Implant profile below a receding surface: a three-layer model

Premises

Ions strike a planar target of constant atomic density N at normal incidence, with fluence F (ions per area). Each ion sputters a constant number Y of target atoms, so the surface recedes by d = YF/N. Depths are measured from the instantaneous surface. An ion stops at depth u with a fixed probability density p(u). Implanted atoms occupy no volume (no swelling), stay in place (no mixing or diffusion) and leave when the surface reaches them. Initially the target holds none.

Three layers

Three layers are the fewest that place a stopping peak between a shallower and a deeper layer. Label them j = 0, 1, 2 from the top, with thickness a and stopping probabilities w = (q, 1 − 2q, q), where 0 < q < 1/3.

A fluence ΔF = Na/Y erodes one layer. In one step, remove the top layer, renumber, then implant ΔF. This adds ΔF w_j/a = (N/Y)w_j to the concentration c_j:

c_j(n+1) = c_(j+1)(n) + (N/Y)w_j,

with c_j(0) = 0, and c_j = w_j = 0 for j ≥ 3. Iteration gives

c_j(n) = (N/Y)[w_j + w_(j+1) + … + w_(j+n−1)].  (1)

In units of N/Y, the concentrations (c_0, c_1, c_2) are

n = 1: (q, 1 − 2q, q)
n = 2: (1 − q, 1 − q, q)
n ≥ 3: (1, 1 − q, q)

The maximum moves from the middle layer to the surface. From n = 3 on the profile is stationary: the removed layer holds a·c_0 = ΔF ions per area, as many as one step supplies.

General statement

An atom now at depth x ≥ 0, implanted when the fluence was F′, stopped at u = x + Y(F − F′)/N. Adding all contributions,

C(x) = ∫[0, F] p(x + Y(F − F′)/N) dF′ = (N/Y) ∫[x, x+d] p(u) du.  (2)

Let w_j be the integral of p over layer j. For x = ja and d = na, integral (2) splits into sum (1). Hence c_j(n) = C(ja) exactly, for any number of layers: the steps give the continuous profile at each layer's upper edge.

For a Gaussian of projected range Rp and straggle s, p(u) = exp[−(u − Rp)²/(2s²)]/(s√(2π)), with the part at u < 0 counted as lost, (2) becomes

C(x) = (N/2Y){erf[(x − Rp + YF/N)/(s√2)] − erf[(x − Rp)/(s√2)]}.  (3)

For d < 2Rp its maximum lies where p(x + d) = p(x), at x = Rp − d/2, with height (N/Y) erf[d/(2√2 s)].

Numbers

Model 30 keV Ga⁺ in Si at F = 10¹⁷ cm⁻² with the assumed parameters Rp = 30 nm, s = 10 nm, Y = 2 and N = 5 × 10²² cm⁻³. The results belong to this model.

A density p that is constant within each of the three layers has mean 3a/2 and variance a²(2q + 1/12). Matching these to Rp and s² gives a = 20 nm and q = 0.0833. The recession is d = 40 nm, so n = 2.

x (nm) | C/N, three layers | C/N, Gaussian
0 | 0.458 | 0.420
20 | 0.458 | 0.420
40 | 0.0417 | 0.0793

The columns differ through the shape of p: Gaussian weights w_0 to w_3 inserted in (1) reproduce the last column. The Gaussian profile peaks at 10 nm, with C/N = 0.477.

The three-layer profile saturates at F = 3ΔF = 1.50 × 10¹⁷ cm⁻², with surface value C/N = 1/Y = 0.5000. As F → ∞, (3) tends to (N/2Y) erfc[(x − Rp)/(s√2)], with surface value C/N = 0.4993. The deficit is 1/Y times the lost fraction at u < 0.

Depth x is varied in the plot, which shows the Gaussian profile (3) at F = ΔF, at F = 2ΔF = 10¹⁷ cm⁻² and for F → ∞, with Rp = 30 nm, s = 10 nm and Y = 2 held fixed. As the fluence grows, the maximum moves from 20 nm to 10 nm and then to the surface, and its height approaches a limit just below 1/Y. The points are the three-layer values at F = 2ΔF, which lie above the corresponding Gaussian curve at x = 0 and x = a and below it at x = 2a.

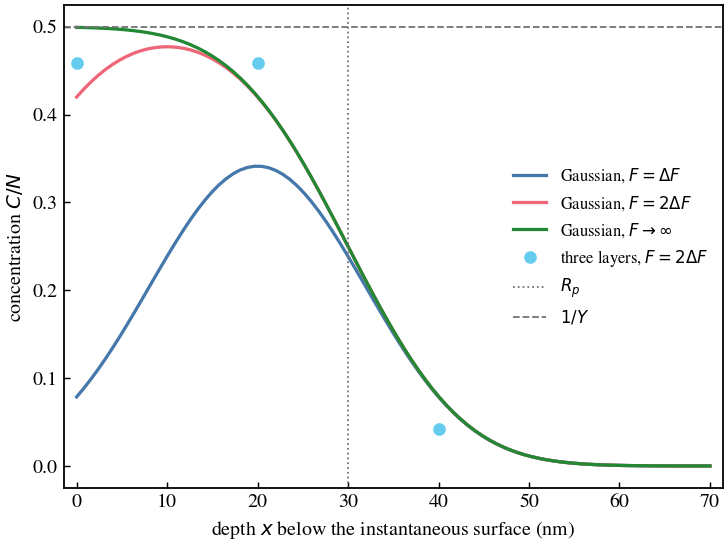

